\section*{Ambipolar growth of a fluoride layer on a metal line}

A metal line M is exposed to F$_2$ gas in the modification step of an atomic layer etching cycle. A compact layer of MF$_2$ forms on its flat top face. Fluorine crosses the layer as F$^-$ ions, and electrons cross in the opposite direction to keep the net current at zero. The layer thickness $x$ then follows a parabolic law, whose constant contains the ionic and the electronic conductivity in series. A model with two planes and two transport channels gives this law in closed form.

\subsection*{Premises and conventions}

The coordinate $\xi$ runs from the gas face, $\xi=0$, to the metal face, $\xi=x$. Fluxes $j$ are numbers of particles per area and time, positive towards the metal, and measured relative to the metal ions of the fluoride. The elementary charge $e$ is positive. Chemical potentials are energies per particle. The model rests on five premises.

\begin{enumerate}
\item The metal ions in the layer are immobile, and the layer volume per F atom, $w$, is constant.
\item The ionic conductivity $\sigma_i$ (due to F$^-$) and the electronic conductivity $\sigma_e$ are constant.
\item No external circuit is connected, and the charge stored in the layer does not change, so the net current is zero.
\item The reaction $\mathrm{F}+\mathrm{e}^-\rightleftharpoons\mathrm{F}^-$ is in equilibrium at each plane.
\item Both faces stay in equilibrium with their surroundings at fixed temperature and pressure.
\end{enumerate}

The last premise fixes the F-atom chemical potential at each face. At the gas face $\mu_F^{g}=\tfrac12\mu_{F_2}$. At the metal face M and MF$_2$ coexist, so $\mu_M+2\mu_F^{m}=\mu_{MF_2}$. The fall across the layer is therefore
\begin{equation}
\Delta\mu=\mu_F^{g}-\mu_F^{m}=-\tfrac12\,\Delta G ,
\end{equation}
where $\Delta G$ is the Gibbs energy of $\mathrm{M}+\mathrm{F}_2\to\mathrm{MF}_2$ per formula unit at the actual gas pressure. Growth requires $\Delta\mu>0$. The value of $\Delta\mu$ does not depend on $x$.

\subsection*{The two-plane model}

Take one plane at the gas face and one at the metal face. An ionic channel and an electronic channel, each of length $x$, join them. Let $\Delta\tilde\mu_i$ and $\Delta\tilde\mu_e$ be the falls in electrochemical potential of F$^-$ and of electrons from the gas plane to the metal plane. Both carriers have charge $-e$, and Ohm's law for each channel reads
\begin{equation}
j_i=\frac{\sigma_i}{e^2}\frac{\Delta\tilde\mu_i}{x},\qquad
j_e=\frac{\sigma_e}{e^2}\frac{\Delta\tilde\mu_e}{x}.
\end{equation}
Zero net current gives
\begin{equation}
j_i+j_e=0 .
\end{equation}
Reaction equilibrium gives $\mu_F+\tilde\mu_e=\tilde\mu_i$ at each plane. The difference between the planes is
\begin{equation}
\Delta\tilde\mu_i-\Delta\tilde\mu_e=\Delta\mu .
\end{equation}
These are four linear equations for four unknowns. Inserting Ohm's law into the last one, with $j_e=-j_i$, yields
\begin{equation}
\Delta\mu=e^2x\,j_i\left(\frac1{\sigma_i}+\frac1{\sigma_e}\right).
\end{equation}
The resistivities add. With the ambipolar conductivity
\begin{equation}
\sigma_a=\frac{\sigma_i\sigma_e}{\sigma_i+\sigma_e}
\end{equation}
the solution is
\begin{equation}
j_i=\frac{\sigma_a\Delta\mu}{e^2x},\qquad
\Delta\tilde\mu_i=\frac{\sigma_e}{\sigma_i+\sigma_e}\Delta\mu,\qquad
\Delta\tilde\mu_e=-\frac{\sigma_i}{\sigma_i+\sigma_e}\Delta\mu .
\end{equation}
The more resistive channel takes the larger share of $\Delta\mu$. The negative sign of $\Delta\tilde\mu_e$ means that electrons run downhill from the metal to the gas face.

The same result can be read as a circuit. A source of voltage $\Delta\mu/e$ drives a loop that contains the resistances $x/(\sigma_iA)$ and $x/(\sigma_eA)$ in series, where $A$ is the area. The loop current is $eAj_i$.

\subsection*{From flux to thickness}

A layer of thickness $x$ holds $x/w$ fluorine atoms per area. All of them enter through the gas face, so
\begin{equation}
\frac{dx}{dt}=w\,j_i=\frac{w\,\sigma_a\Delta\mu}{e^2x}.
\end{equation}
Multiplying by $2x$ and integrating from bare metal, $x(0)=0$, gives
\begin{equation}
x^2=k\,t,\qquad
k=\frac{2w}{e^2}\,\frac{\sigma_i\sigma_e}{\sigma_i+\sigma_e}\,\Delta\mu .
\end{equation}
The factor 2 belongs to this definition of $k$ through $x^2=kt$. The growth rate is $dx/dt=k/(2x)=x/(2t)$. Doubling the thickness takes four times the dose time.

\subsection*{Numbers for a model layer}

The following parameters are assumed and describe a model fluoride:

\begin{itemize}
\item volume per F atom $w$ = 0.02 nm$^3$,
\item ionic conductivity $\sigma_i$ = 4 × 10⁻¹¹ S/cm,
\item electronic conductivity $\sigma_e$ = 10⁻¹¹ S/cm,
\item fall in F-atom chemical potential $\Delta\mu$ = 5 eV.
\end{itemize}

The ambipolar conductivity is 8.00 × 10⁻¹² S/cm, and the parabolic constant is $k$ = 0.999 nm$^2$/s. The fall in electrochemical potential is 1 eV for the ions and −4 eV for the electrons. Their difference returns $\Delta\mu$.

A dose of 10 s on bare metal grows 3.16 nm of fluoride. At the end of this dose the F$^-$ flux is 7.90 ions per nm$^2$ and second. The table adds a dose four times shorter and one four times longer.

\begin{center}
\begin{tabular}{ccc}
dose time (s) & thickness (nm) & growth rate at end of dose (nm/s)\\
\hline
2.50 & 1.58 & 0.316\\
10 & 3.16 & 0.158\\
40 & 6.32 & 0.0790
\end{tabular}
\end{center}

The thickness also gives the metal consumed. The layer holds $x/(2w)$ metal atoms per area, because each M binds two F. With a volume $v_M$ per atom in the metal, the metal surface recedes by
\begin{equation}
y=\frac{v_M}{2w}\,x .
\end{equation}
For an assumed $v_M$ of 0.025 nm$^3$, the 10 s dose consumes 1.98 nm of metal. This is the etch depth of the cycle if the removal step strips all the fluoride and no metal.

\subsection*{Which parameter controls the dose}

Differentiating $\ln k$ at fixed $w$ and $\Delta\mu$ gives
\begin{equation}
\frac{\partial\ln k}{\partial\ln\sigma_i}=\frac{\sigma_e}{\sigma_i+\sigma_e},\qquad
\frac{\partial\ln k}{\partial\ln\sigma_e}=\frac{\sigma_i}{\sigma_i+\sigma_e}.
\end{equation}
The two sensitivities add to one, and the smaller conductivity has the larger sensitivity. In the model layer, doubling $\sigma_e$ multiplies $k$ by 1.67, whereas doubling $\sigma_i$ multiplies it by 1.11. If $\sigma_i$ grows without bound at fixed $\sigma_e$, then $\sigma_a$ tends to $\sigma_e$, and the electrons set the growth rate.

The parabolic constant $k$ first rises in proportion to $\sigma_e$ and then bends over to a plateau set by $\sigma_i$. The figure shows $k$ against $\sigma_e$, with $\sigma_i$ = 4 × 10⁻¹¹ S/cm, $w$ = 0.02 nm$^3$ and $\Delta\mu$ = 5 eV held fixed, together with the limits in which one channel alone sets the rate. The two limits cross at $\sigma_e=\sigma_i$, where the full result is half their common value.

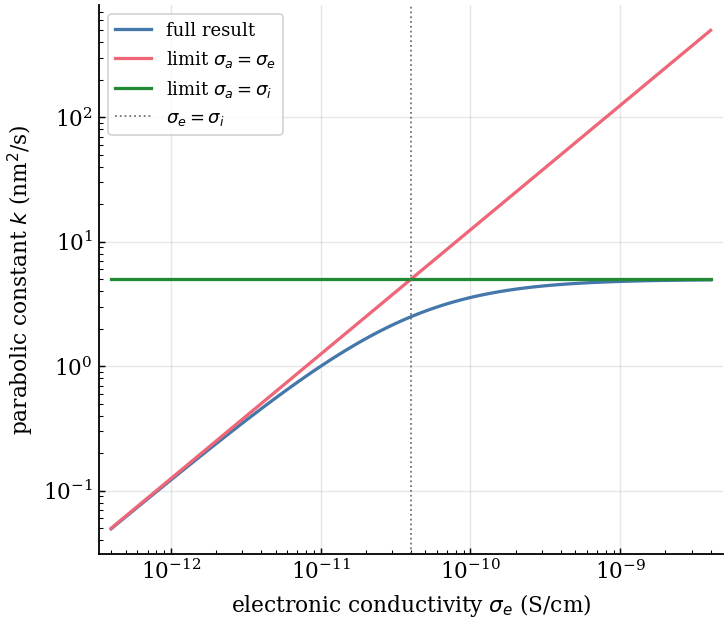

The gas pressure enters through $\Delta\mu$. For an ideal gas, raising the F$_2$ pressure from $p_1$ to $p_2$ adds $\tfrac12k_BT\ln(p_2/p_1)$ to $\Delta\mu$. At 500 K, a tenfold increase adds 0.0496 eV. With both conductivities held constant, $k$ rises by 0.992\,\%.

\subsection*{Comparison with the general statement}

First insert a third plane that divides the layer into slices of thickness $l_1$ on the gas side and $l_2$ on the metal side, with $l_1+l_2=x$. Require the ion flux and the electron flux each to be the same in both slices. Since each channel has a constant conductivity, each electrochemical potential falls in proportion to slice thickness. At the new plane
\begin{equation}
\mu_F=\mu_F^{m}+\frac{l_2}{l_1+l_2}\,\Delta\mu ,
\end{equation}
and the flux $j_i$ keeps its two-plane value. Because $l_1$ is arbitrary, this gives the linear profile of $\mu_F$ throughout the layer.

Now let the conductivities depend on the local $\mu_F$. Constant F density makes $j_i$ independent of $\xi$, and the two-plane argument applied to a thin slice gives
\begin{equation}
e^2j_i=-\sigma_a(\mu_F)\,\frac{d\mu_F}{d\xi}.
\end{equation}
Integrating over the layer and using $dx/dt=wj_i$ produces the general statement
\begin{equation}
x^2=\frac{2w\,t}{e^2}\int_{\mu_F^{m}}^{\mu_F^{g}}\sigma_a(\mu_F)\,d\mu_F .
\end{equation}
For constant $\sigma_i$ and $\sigma_e$ the integral is $\sigma_a\Delta\mu$. The two-plane result and the general statement then agree identically, for every thickness.

A case with varying conductivity shows what the constant-conductivity premise does. Keep $\sigma_i$ constant and let the electronic conductivity fall towards the gas face as
\begin{equation}
\sigma_e(\mu_F)=\sigma_e^{m}\,e^{-(\mu_F-\mu_F^{m})/b}.
\end{equation}
The integral becomes
\begin{equation}
\int_{\mu_F^{m}}^{\mu_F^{g}}\sigma_a\,d\mu_F=\sigma_i\,b\,
\ln\frac{\sigma_i+\sigma_e^{m}}{\sigma_i+\sigma_e^{m}e^{-\Delta\mu/b}} .
\end{equation}
Take $\sigma_e^{m}$ equal to the electronic conductivity used above and an assumed decay energy $b$ of 1 eV. The parabolic constant is then 0.221 nm$^2$/s, which is 0.221 times the constant-conductivity value. The thickness after 10 s is 1.49 nm. The growth is still parabolic, because the integral does not depend on $x$.

\subsection*{Exercise: a dose on residual fluoride}

\textbf{Problem.} The removal step leaves a fluoride film of thickness $r$ = 1 nm with the same constant conductivities as the model layer. How much new fluoride does the next 10 s dose add, and what dose would restore the total thickness of 3.16 nm?

\textbf{Solution.} Integrating the growth law from $x(0)=r$ gives
\begin{equation}
x^2=r^2+k\,t .
\end{equation}
The added thickness is $\sqrt{r^2+kt}-r$, which equals 2.31 nm. The same dose on bare metal grows 3.16 nm. To restore the total thickness, the required time is $(x^2-r^2)/k$ = 9.00 s. This dose is shorter than 10 s, but it adds 2.16 nm of new fluoride, since the residual film supplies the rest of the total.